# A gold dot on an oxide: the four-path form factor and a missing height phase

## Premises

**Lecturer:** The calculation you have brought for a gold dot on silicon dioxide is wrong, and we shall follow it to its wrong answer before mending it. Fix the conventions first. The wave is scalar, with time dependence $e^{-i\omega t}$ and vacuum wavenumber $k_0=E/\hbar c$ at photon energy $E$. A position is $\mathbf x=(\boldsymbol\rho,z)$, the $z$ axis points up, and a flat, sharply bounded substrate fills $z<0$. The wave obeys

$$(\nabla^2+k_0^2-U)\,\psi=0,$$

with $U=k_c^2-2i\beta k_0^2$ in the substrate, $U=4\pi b$ in the dot and $U=0$ elsewhere. Here $k_c^2=4\pi r_e n_s$, where $r_e$ is the classical electron radius and $n_s$ the electron density of the substrate. The number $\beta$ is the substrate's absorption index, and $b$ is the scattering-length density of the dot.

**Student:** My dot is a single uniform cylinder of radius $a$ and height $H$, standing on the surface. I keep the substrate to all orders and the dot to first order in $b$. The grazing angles of incidence and exit are $\alpha_i$ and $\alpha_f$, and I take both normal wavenumbers as positive:

$$k_i=k_0\sin\alpha_i,\qquad k_f=k_0\sin\alpha_f .$$

The lateral wavevectors are $\mathbf K_i$ and $\mathbf K_f$, and the lateral transfer is $\mathbf q_\parallel=\mathbf K_f-\mathbf K_i$.

**Lecturer:** Without the dot, a wave arriving with normal wavenumber $k$ has the height dependence

$$w(z)=e^{-ikz}+r\,e^{ikz}\quad(z\ge0),\qquad w(z)=t\,e^{-ipz}\quad(z\le0). \tag{1}$$

Here $p=\sqrt{k^2-k_c^2+2i\beta k_0^2}$, with real and imaginary parts non-negative. Continuity of $w$ and its slope at $z=0$ gives $1+r=t$ and $k(1-r)=pt$, so the Fresnel amplitude is

$$r=\frac{k-p}{k+p}. \tag{2}$$

A subscript $i$ or $f$ on $w$, $r$, $t$ or $p$ means that $k=k_i$ or $k=k_f$. The form factor, with its lateral argument suppressed, is

$$F(q_z)=\int_{\rm dot}e^{-i\mathbf q_\parallel\cdot\boldsymbol\rho-iq_zz}\,d^3x . \tag{3}$$

**Student:** For the numbers I take $E$ = 10 keV, $H$ = 5 nm and $\alpha_i$ = 0.1°. The oxide is a model substrate with an assumed electron density of 660 nm⁻³ and an assumed absorption index of 4 × 10⁻⁸, so the numerical results belong to that model. They give $k_c$ = 0.153 nm⁻¹ and a critical angle, defined by $\sin\alpha_c=k_c/k_0$, of 0.173°. My working point is $\alpha_f$ = 0.15°, where both angles lie below $\alpha_c$.

## The wrong attempt

**Student:** Here is the wrong attempt, in three lines. The wave can be scattered directly, reflected before scattering, reflected after it, or reflected both before and after. A reflection reverses the normal component of a wavevector and keeps the lateral one. The four paths therefore share $\mathbf q_\parallel$, and the distorted-wave form factor is

$$F_{\rm DW}=F(k_f+k_i)+r_iF(k_f-k_i)+r_fF(k_i-k_f)+r_ir_fF(-k_f-k_i). \tag{W1}$$

For $F$ I put the origin at the centre of the cylinder, arguing that a shift of origin is a phase and drops out of the intensity. With $\operatorname{sinc}y=\sin y/y$ and the Bessel function $J_1$,

$$F\to F_c(q_z)=AH\operatorname{sinc}\frac{q_zH}{2},\qquad A=2\pi a^2\,\frac{J_1(q_\parallel a)}{q_\parallel a}. \tag{W2}$$

This function is even in $q_z$, so the four terms pair up. Define

$$Q=k_f+k_i,\quad D=k_f-k_i,\quad s_+=\operatorname{sinc}\frac{QH}{2},\quad s_-=\operatorname{sinc}\frac{DH}{2}.$$

The wrong answer is then

$$F_{\rm wrong}=AH\,\big[(1+r_ir_f)\,s_++(r_i+r_f)\,s_-\big]. \tag{W3}$$

**Lecturer:** Compare results through the reduced intensity $S=|F/AH|^2$, at any lateral transfer with $A\ne0$. It contains neither the radius of the dot nor the scattering-length density of gold.

**Student:** At the working point my wrong value is $S_{\rm wrong}$ = 3.89.

## The symptom

**Student:** But (W3) passes two checks. Without the substrate both $r$ vanish and I get $S=s_+^2$, the Born result for a cylinder. As $k_i\to0$ I have $r_i\to-1$ and $s_+\to s_-$, so my amplitude vanishes, as it must when the incident and reflected waves cancel.

**Lecturer:** Neither check probes the height of the dot. In the first there is no surface from which to measure it. In the second $w_i$ tends to zero at every fixed height, so a misplaced dot goes dark too. Test your premise instead: if the origin of the form factor does not matter, move it and keep the rest of your recipe.

**Student:** With the origin at the top face, $F_c$ gains the factor $e^{iq_zH/2}$, and (W1) gives $S$ = 1.09 at the working point. With the origin at the centre I had 3.89. With the origin at the base the factor is $e^{-iq_zH/2}$, and I get 7.99.

**Lecturer:** That is the symptom. One dot in one beam has three different intensities, according to where you chose to put a coordinate origin.

**Student:** That proves at least two of them wrong. Mine could still be the right one.

**Lecturer:** Then take a case in which the field is simple. Let $k_c\to\infty$, so that $r_i=r_f=-1$ and $w=-2i\sin kz$, with a node on the mirror. By (3), the four terms of (W1) add up to the integral of $e^{-i\mathbf q_\parallel\cdot\boldsymbol\rho}\,w_iw_f$ over the dot. For a dot standing on the mirror this is

$$F_{\rm DW}=-4A\int_0^H\sin k_iz\,\sin k_fz\,dz=A\left[\frac{2\sin QH}{Q}-\frac{2\sin DH}{D}\right]. \tag{4}$$

For $k_iH\ll1$ and $k_fH\ll1$ the integrand is $k_ik_fz^2$, so

$$F_{\rm DW}\simeq-4AH\,k_ik_f\,\langle z^2\rangle,\qquad \langle z^2\rangle=\frac{H^2}{3},$$

where the average runs over the height of the dot. Now expand your own formula in the same limit.

**Student:** Mine becomes $2AH(s_+-s_-)$. With $\operatorname{sinc}y\simeq1-y^2/6$ and $Q^2-D^2=4k_ik_f$, that is

$$F_{\rm wrong}\simeq-4AH\,k_ik_f\,\frac{(H/2)^2}{3}.$$

My amplitude is too small by a factor of 4, and my intensity by a factor of 16.

**Lecturer:** And $(H/2)^2/3$ is the mean square distance from the mid-plane of the cylinder. Your formula has the mirror passing through the middle of the dot. Comparison with (4) shows the same thing at any angle: for this mirror $F_{\rm wrong}(H)$ is twice $F_{\rm DW}(H/2)$, the amplitude of a dot of half the height.

## The faulty line

**Student:** Yet (W2) is a correct Fourier transform of a cylinder.

**Lecturer:** It is the transform of a cylinder that extends from $z=-H/2$ to $z=H/2$. The amplitudes (2) were found by matching at $z=0$, so they put the reflecting plane there. The faulty line is (W2): it places the base of the dot a distance $H/2$ below the reflecting plane and omits the phase that would bring it back.

**Student:** I still do not see how a phase survives in a squared modulus.

**Lecturer:** Raising a body by $d$ multiplies $F(q_z)$ by $e^{-iq_zd}$. That factor would drop out if it were common to all the terms, but your four terms have four different values of $q_z$. Take out the factor $e^{-iQd}$ of the direct path. The other three paths keep

$$e^{2ik_id},\qquad e^{2ik_fd},\qquad e^{2i(k_i+k_f)d},$$

which are the phases of the extra trips to the surface and back. They enter the interference terms of the intensity. You needed $d=H/2$, so at the working point you dropped $k_iH$ = 0.442 rad from one path, $k_fH$ = 0.663 rad from another, and their sum from the last.

**Student:** Have I at least solved the problem of a half-buried dot?

**Lecturer:** No. Below the surface the field in (1) is $te^{-ipz}$. Your sum continues the vacuum expression $e^{-ikz}+re^{ikz}$ into that region, where it does not solve the substrate's wave equation. The four-path form requires the whole scatterer to lie in $z\ge0$.

## The mended derivation

**Student:** Then derive (W1) as well. I guessed its paths, and I would have expected a complex conjugate on the outgoing wave, and hence on $r_f$.

**Lecturer:** Write $\psi=e^{i\mathbf K_i\cdot\boldsymbol\rho}w_i(z)+\psi_s$, and let $U_0(z)$ be the potential without the dot. Let $\tilde\psi_s$ be the integral of $e^{-i\mathbf K_f\cdot\boldsymbol\rho}\psi_s$ over the lateral plane. To first order in $b$,

$$\left[\frac{d^2}{dz^2}+k_f^2-U_0(z)\right]\tilde\psi_s=4\pi b\,w_i(z)\int_{\sigma(z)}e^{-i\mathbf q_\parallel\cdot\boldsymbol\rho}\,d^2\rho ,$$

where $\sigma(z)$ is the cross-section of the dot at height $z$.

The Green function of this operator must be an outgoing wave $e^{ik_fz}$ above the source. Below the source it must be proportional to the solution that travels or decays into the substrate, which is $w_f$. For $z\ge z'\ge0$ it is

$$g(z,z')=\frac{e^{ik_fz}\,w_f(z')}{2ik_f},$$

and for $z<z'$ the arguments are exchanged. The denominator is the Wronskian of the two solutions, and it makes the slope of $g$ jump by 1 at $z=z'$. Thus $w_f$ enters without conjugation.

**Student:** Integrating $g$ against the source gives, above the dot,

$$\tilde\psi_s=\frac{2\pi b}{ik_f}\,e^{ik_fz}\,F_{\rm DW},\qquad F_{\rm DW}=\int_{\rm dot}e^{-i\mathbf q_\parallel\cdot\boldsymbol\rho}\,w_i(z')\,w_f(z')\,d^3x'. \tag{5}$$

**Lecturer:** By Weyl's expansion, the spherical wave $e^{ik_0|\mathbf x|}/|\mathbf x|$ has the lateral transform $2\pi i\,e^{ik_fz}/k_f$ for $z>0$. The far-field scattering amplitude is therefore $-bF_{\rm DW}$, and the cross-section is $d\sigma/d\Omega=|b|^2|F_{\rm DW}|^2$. Now multiply out the two fields:

$$w_iw_f=e^{-iQz}+r_i\,e^{-iDz}+r_f\,e^{iDz}+r_ir_f\,e^{iQz}.$$

Each exponential turns (5) into an integral of the form (3), so

$$\boxed{F_{\rm DW}=F(k_f+k_i)+r_iF(k_f-k_i)+r_fF(k_i-k_f)+r_ir_fF(-k_f-k_i)} \tag{6}$$

with $z$ in $F$ measured from the plane to which $r_i$ and $r_f$ refer. Your first line stands, with that condition attached.

**Student:** So for the standing cylinder I must integrate from $0$ to $H$:

$$F(q_z)=A\int_0^He^{-iq_zz}\,dz=AH\,e^{-iq_zH/2}\operatorname{sinc}\frac{q_zH}{2}.$$

The mended result is

$$F_{\rm DW}=AH\Big[s_+\big(e^{-iQH/2}+r_ir_f\,e^{iQH/2}\big)+s_-\big(r_i\,e^{-iDH/2}+r_f\,e^{iDH/2}\big)\Big]. \tag{7}$$

For $r_i=r_f=-1$ it reduces to (4). But now the base looks like a privileged origin, and you told me that no origin can be.

**Lecturer:** You may choose any origin if you carry the reflection amplitudes along. Put $z=z_0+\zeta$. Then

$$w=e^{-ikz_0}\big(e^{-ik\zeta}+r'e^{ik\zeta}\big),\qquad r'=r\,e^{2ikz_0}.$$

For your centred origin $z_0=H/2$, so $r_i'=r_ie^{ik_iH}$ and $r_f'=r_fe^{ik_fH}$. In these terms (7) reads

$$F_{\rm DW}=e^{-iQH/2}AH\,\big[(1+r_i'r_f')\,s_++(r_i'+r_f')\,s_-\big]. \tag{8}$$

This is (W3) with primes on the amplitudes and a common phase in front. The common phase is the one that drops out of the intensity.

**Student:** Both forms come from the same overlap integral. I want a check that does not.

**Lecturer:** Spread the dot into a continuous film of thickness $H$ and potential $u=4\pi b$. Then $k_i=k_f=k$, and (5) with (7), taken per unit area, predicts a change in the reflection amplitude of

$$\delta r=\frac{u}{2ik}\,\frac{F_{\rm DW}}{A}=\frac{u}{4k^2}\Big[\big(e^{-2ikH}-1\big)-4ikHr-r^2\big(e^{2ikH}-1\big)\Big]. \tag{9}$$

Independently, the Airy formula for a single layer, referred to $z=0$, gives

$$r_{\rm film}=e^{-2ikH}\,\frac{r_{01}+r_{12}e^{2i\kappa H}}{1+r_{01}r_{12}e^{2i\kappa H}},$$

where $\kappa=\sqrt{k^2-u}$, $r_{01}=(k-\kappa)/(k+\kappa)$ and $r_{12}=(\kappa-p)/(\kappa+p)$.

**Student:** With $\epsilon=u/4k^2$, the first-order pieces are $r_{01}\simeq\epsilon$, $r_{12}\simeq r-\epsilon(1-r^2)$ and $e^{2i\kappa H}\simeq e^{2ikH}(1-4i\epsilon kH)$. Collecting them gives $r_{\rm film}\simeq r+\delta r$, with $\delta r$ as in (9). My (W3) would have put $(1+r^2)\operatorname{sinc}kH$ where the film requires $(e^{-ikH}+r^2e^{ikH})\operatorname{sinc}kH$.

## The size of the error

**Student:** The dot is just 5 nm high. Is the error not of second order in such a height?

**Lecturer:** It is of first order. The matching conditions give $w(0)=t$ and a slope $-ipt$ at the surface, so $w_iw_f=t_it_f\,[1-i(p_i+p_f)z+\dots]$. The linear term averages to zero over your interval from $-H/2$ to $H/2$. Over the true interval $z$ averages to $H/2$. Hence

$$\frac{S_{\rm wrong}}{S_{\rm DW}}=1-H\operatorname{Im}(p_i+p_f)+O(H^2).$$

At the working point the first-order term has the size $H\operatorname{Im}(p_i+p_f)$ = 1.00, which is of order one, so we evaluate (W3) and (7) in full at $\alpha_i$ = 0.1°.

| $\alpha_f$ (degrees) | $S_{\rm DW}$, mended | $S_{\rm wrong}$ | $S_{\rm wrong}/S_{\rm DW}$ |
|---|---|---|---|
| 0.05 | 1.37 | 0.469 | 0.342 |
| 0.15 | 7.99 | 3.89 | 0.488 |
| 0.30 | 1.95 | 1.37 | 0.704 |
| 0.70 | 0.892 | 0.586 | 0.657 |
| 1.40 | 0.0100 | 0.0142 | 1.41 |

At the working point you lose about half the intensity.

Compare your $S_{\rm wrong}$ with the mended $S_{\rm DW}$ along the other angle too, with $\alpha_i$ varied and $\alpha_f$ = 0.15° and $H$ = 5 nm held fixed. Both formulas are symmetric in the two angles, and the pattern of the table returns. Your curve lies too low over most of the range, but too high around the minimum near $\alpha_i$ = 1.4°.

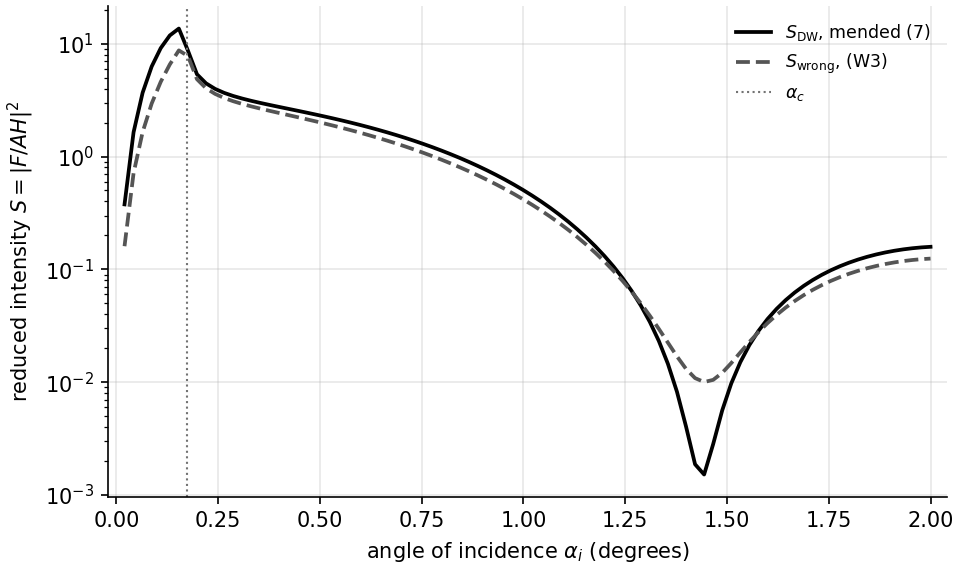

**Student:** That is far from the factor of 16 that your mirror gave.

**Lecturer:** The model oxide has a finite $k_c$, so its field does not vanish on the surface. Set $\beta=0$ and let both angles tend to zero. Then $p\to ik_c$ and $w/t\to1+k_cz$. Averaging $(1+k_cz)^2$ over the two intervals gives

$$\frac{S_{\rm wrong}}{S_{\rm DW}}\to\left(\frac{1+(x/2)^2/3}{1+x+x^2/3}\right)^2,\qquad x=k_cH .$$

This tends to the mirror's ratio, 0.0625, as $x\to\infty$. Our dot has $x$ = 0.764, for which the limiting ratio is 0.287.

**Student:** Then let me measure at larger exit angles, where $r_f$ is small, and absorb what remains in a fitted value of $|b|^2$.

**Lecturer:** The incident reflection is still there. Setting $r_f=0$ in (8) and in (W3) gives

$$S_{\rm DW}-S_{\rm wrong}=2\operatorname{Re}\big[r_i\,(e^{ik_iH}-1)\big]\,s_+s_-. \tag{10}$$

The real part is fixed by the incidence and equals 0.433 here, so the difference has the sign of $s_+s_-$. Since $k_iH<\pi$, that product first turns negative in the interval $|k_f-2\pi/H|<k_i$, which runs from $\alpha_f$ = 1.32° to 1.52°. The last row of the table lies inside it. There $|r_f|$ = 0.0038, and setting $r_f=0$ gives a ratio of 1.41, against 1.41 from the full formulas.

**Student:** So my intensity is too low in the first four rows and too high in the last. A scale factor fitted to the first row would leave the last one too high by a factor of 4.1.

**Lecturer:** The slip therefore changes the shape of the curve, and no constant can repair it. For a scalar wave, a flat sharp substrate and a uniform particle in $z\ge0$ treated to first order, the amplitude is (6), with the form factor and both Fresnel amplitudes referred to the same plane.